\section*{Dual-frequency decoupling of ion flux and ion energy}

\textbf{Conventions.} Two voltage drives act on one capacitive discharge with two equal electrodes. Their angular frequencies are $\omega_l<\omega_h$, their voltage amplitudes $V_l,V_h>0$. Define
\begin{equation}
\rho=\frac{\omega_h}{\omega_l}>1,\qquad r=\frac{V_l}{V_h}.
\end{equation}

\textbf{Premises of the model.}
\begin{itemize}
\item The electrons absorb, per unit electrode area, the power $P_e=K(\omega_l^2V_l+\omega_h^2V_h)$, with one constant $K$ for both drives.
\item In steady state this power is spent on ion--electron pairs, each costing the electrons an energy $\varepsilon_T$. All pairs are lost at the two electrodes, equally at each.
\item The ion flux at an electrode is $\Gamma=n_su_B$, with $n_s$ the density at the sheath edge and $u_B$ the ion speed there.
\item Ions are singly charged and gain in the sheath the mean energy $E=e\beta(V_l+V_h)$.
\item $K,\varepsilon_T,u_B,\beta$ do not depend on $V_l$ or $V_h$.
\end{itemize}

\subsection*{Problem 1. Flux and density}
Find $\Gamma$ and $n_s$ as functions of the two voltages.

\textbf{Solution.} Each electrode receives $\Gamma$ pairs per unit area and time, so two electrodes cost $2\Gamma\varepsilon_T$. Setting this equal to $P_e$,
\begin{equation}
\Gamma=\frac{K}{2\varepsilon_T}\left(\omega_l^2V_l+\omega_h^2V_h\right),\qquad n_s=\frac{\Gamma}{u_B}.
\end{equation}
Flux and density share one scaling. The flux weights each voltage by $\omega^2$; the energy weights both voltages equally. This difference in weights makes separate control possible.

\subsection*{Problem 2. The window}
Let the high drive be the flux knob and the low drive the energy knob. Find the unwanted shares: $f$, the part of $\Gamma$ due to the low drive, and $g$, the part of $E$ due to the high drive. When are both small?

\textbf{Solution.} Divide numerator and denominator by $\omega_l^2V_h$ in the first share, by $V_h$ in the second:
\begin{equation}
f=\frac{\omega_l^2V_l}{\omega_l^2V_l+\omega_h^2V_h}=\frac{r}{\rho^2+r},\qquad
g=\frac{V_h}{V_l+V_h}=\frac{1}{1+r}.
\end{equation}
These are also the unwanted sensitivities,
\begin{equation}
f=\frac{\partial\ln\Gamma}{\partial\ln V_l},\qquad g=\frac{\partial\ln E}{\partial\ln V_h}.
\end{equation}
Since $f=1/(1+\rho^2/r)$, $f\ll1$ means $\rho^2/r\gg1$. Likewise $g\ll1$ means $r\gg1$. Together,
\begin{equation}
1\ll\frac{V_l}{V_h}\ll\left(\frac{\omega_h}{\omega_l}\right)^2 .
\end{equation}

\subsection*{Problem 3. The balanced point}
The wanted contribution exceeds the unwanted one by the factor $r$ in the energy and $\rho^2/r$ in the flux. Call the smaller of the two the separation factor,
\begin{equation}
\sigma(r)=\min\left(r,\frac{\rho^2}{r}\right).
\end{equation}
Maximise it. Then find the window in which $\sigma\ge m$, for a required $m>1$.

\textbf{Solution.} The two factors have the product $\rho^2$, whatever $r$ is. If $r\neq\rho$, one of them lies below $\rho$; if $r=\rho$, both equal $\rho$. Hence
\begin{equation}
\sigma_{\max}=\rho=\frac{\omega_h}{\omega_l}\quad\text{at}\quad\frac{V_l}{V_h}=\frac{\omega_h}{\omega_l},
\qquad f=g=\frac{1}{1+\rho}.
\end{equation}
The requirement $\sigma\ge m$ means $r\ge m$ and $\rho^2/r\ge m$:
\begin{equation}
m\le\frac{V_l}{V_h}\le\frac{\rho^2}{m}.
\end{equation}
This window exists when $m\le\rho$. Its geometric centre is $r=\rho$.

\subsection*{Problem 4. Independence of the two knobs}
Write the logarithmic response of $(\Gamma,E)$ to $(V_h,V_l)$ as a matrix. Which $r$ maximises its determinant $D$?

\textbf{Solution.} Both laws are homogeneous of degree one in the voltages, so each row sums to one:
\begin{equation}
\begin{pmatrix}d\ln\Gamma\\ d\ln E\end{pmatrix}=
\begin{pmatrix}1-f&f\\ g&1-g\end{pmatrix}
\begin{pmatrix}d\ln V_h\\ d\ln V_l\end{pmatrix}.
\end{equation}
The determinant is
\begin{equation}
D=1-f-g=\frac{r(\rho^2-1)}{(1+r)(\rho^2+r)}
=\frac{\rho^2-1}{1+\rho^2+r+\rho^2/r}.
\end{equation}
By the inequality of arithmetic and geometric means, $r+\rho^2/r\ge2\rho$, with equality at $r=\rho$. Thus
\begin{equation}
D_{\max}=\frac{\rho^2-1}{(1+\rho)^2}=\frac{\rho-1}{\rho+1}.
\end{equation}
The balanced point therefore also minimises the sum $f+g$. For $\rho\to1$ the determinant vanishes and the knobs coincide; for $\rho\to\infty$ at $r=\rho$ it tends to one.

\subsection*{Problem 5. Setting flux and energy exactly}
Find the voltages that give a prescribed $\Gamma$ and $E$.

\textbf{Solution.} Introduce two voltages that carry the prescribed values,
\begin{equation}
q=\frac{2\varepsilon_T\Gamma}{K\omega_l^2}=V_l+\rho^2V_h,\qquad
v=\frac{E}{e\beta}=V_l+V_h .
\end{equation}
Subtraction gives $V_h$, and $V_l=v-V_h$ follows:
\begin{equation}
V_h=\frac{q-v}{\rho^2-1},\qquad V_l=\frac{\rho^2v-q}{\rho^2-1}.
\end{equation}
Both are non-negative when $v\le q\le\rho^2v$. Changes obey the same linear relations. At fixed flux,
\begin{equation}
\Delta V_l=\frac{\rho^2\,\Delta v}{\rho^2-1},\qquad \Delta V_h=-\frac{\Delta v}{\rho^2-1},
\end{equation}
and at fixed energy,
\begin{equation}
\Delta V_h=\frac{\Delta q}{\rho^2-1}=-\Delta V_l .
\end{equation}

\subsection*{Problem 6. SiO$_2$ etching at 2 and 60 MHz}
A model reactor etches SiO$_2$ in a fluorocarbon plasma under the premises above. The high drive has $V_h=$ 50 V, and a separation factor of at least $m=$ 10 is required. Assumed model parameters are $\beta=$ 0.4, $\varepsilon_T=$ 100 eV and, at the balanced point, $P_e=$ 800 W/m$^2$.

(a) Find the window for $V_l$ and the balanced point.
(b) Find the ion flux, the ion energy and the ion power on the SiO$_2$ surface at that point.
(c) Starting there, raise $E$ by 100 eV at fixed flux.
(d) Starting there again, raise $\Gamma$ by the factor 1.2 at fixed energy.

\textbf{Solution.} (a) The frequency ratio is $\rho=$ 30, so $\rho^2=$ 900. Problem 3 gives the two edges and the balanced point:

\begin{center}
\begin{tabular}{lccccc}
 & $V_l$ (V) & $r$ & $\rho^2/r$ & $f$ (\%) & $g$ (\%)\\
\hline
lower edge & 500 & 10 & 90 & 1.10 & 9.09\\
balanced & 1500 & 30 & 30 & 3.23 & 3.23\\
upper edge & 4500 & 90 & 10 & 9.09 & 1.10\\
\end{tabular}
\end{center}

The best separation factor is 30, with $D_{\max}=$ 0.935. At the lower edge the high drive disturbs the energy most; at the upper edge the low drive disturbs the flux most.

The low drive's share $f$ of the flux grows with $V_l/V_h$, whereas the high drive's share $g$ of the energy falls; both are plotted at fixed $\rho=$ 30. The curves cross at the balanced point, where each share is 3.23 per cent. Between the two edges of the window neither share exceeds 9.09 per cent, while outside it one of them does.

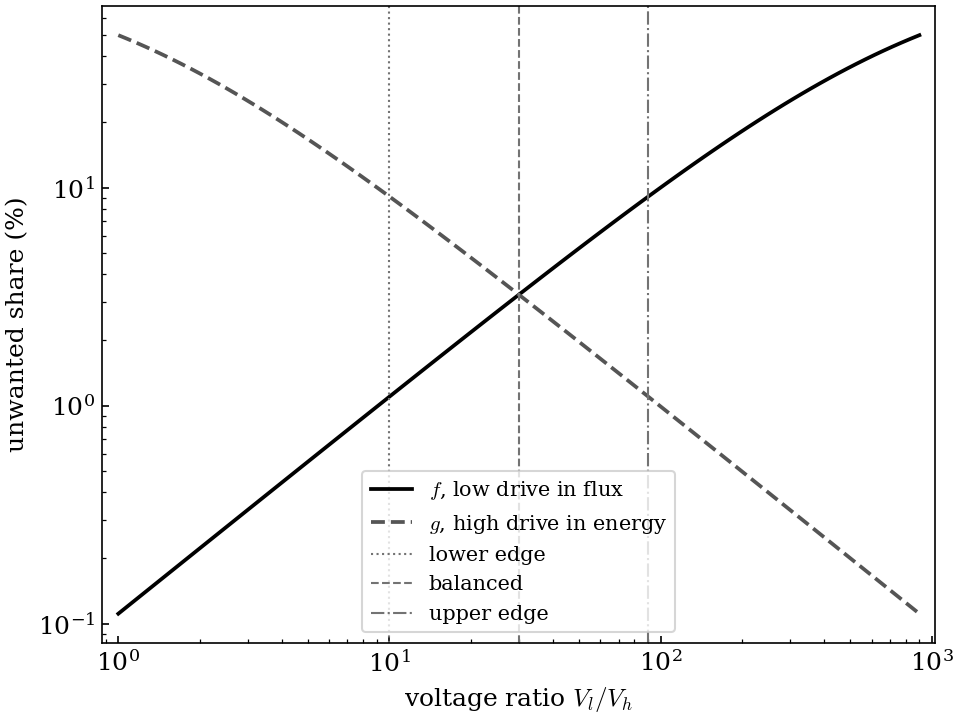

(b) The power balance and the sheath law give
\begin{equation}
\Gamma=\frac{P_e}{2\varepsilon_T}=25.0\ \text{nm}^{-2}\,\text{s}^{-1},\qquad
E=e\beta(V_l+V_h)=620\ \text{eV}.
\end{equation}
The energy gained in the sheath brings $\Gamma E=$ 2.48 kW/m$^2$ to the surface.

(c) The required change is $\Delta v=\Delta E/(e\beta)=$ 250 V. At fixed flux,
\begin{equation}
\Delta V_l=250.28\ \text{V},\qquad \Delta V_h=-0.278\ \text{V}.
\end{equation}
The new ratio is $V_l/V_h=$ 35.2, inside the window. If $V_l$ alone were raised by $\Delta v$, the energy would reach the same value, but the flux would rise by $f\,\Delta v/V_l$, which is 0.538 per cent.

(d) Here $\Delta q=(1.2-1)\,q$ with $q=V_l+\rho^2V_h$. At fixed energy,
\begin{equation}
\Delta V_h=10.34\ \text{V},\qquad \Delta V_l=-10.34\ \text{V}.
\end{equation}
The new ratio is $V_l/V_h=$ 24.7, again inside the window.

Within the model, the low drive thus sets the energy with a small trim of the high drive, and the high drive sets the flux with an equal and opposite change of the low voltage. The ratio that maximises both the separation factor $\sigma$ and the determinant $D$ is
\begin{equation}
\frac{V_l}{V_h}=\frac{\omega_h}{\omega_l}=30.
\end{equation}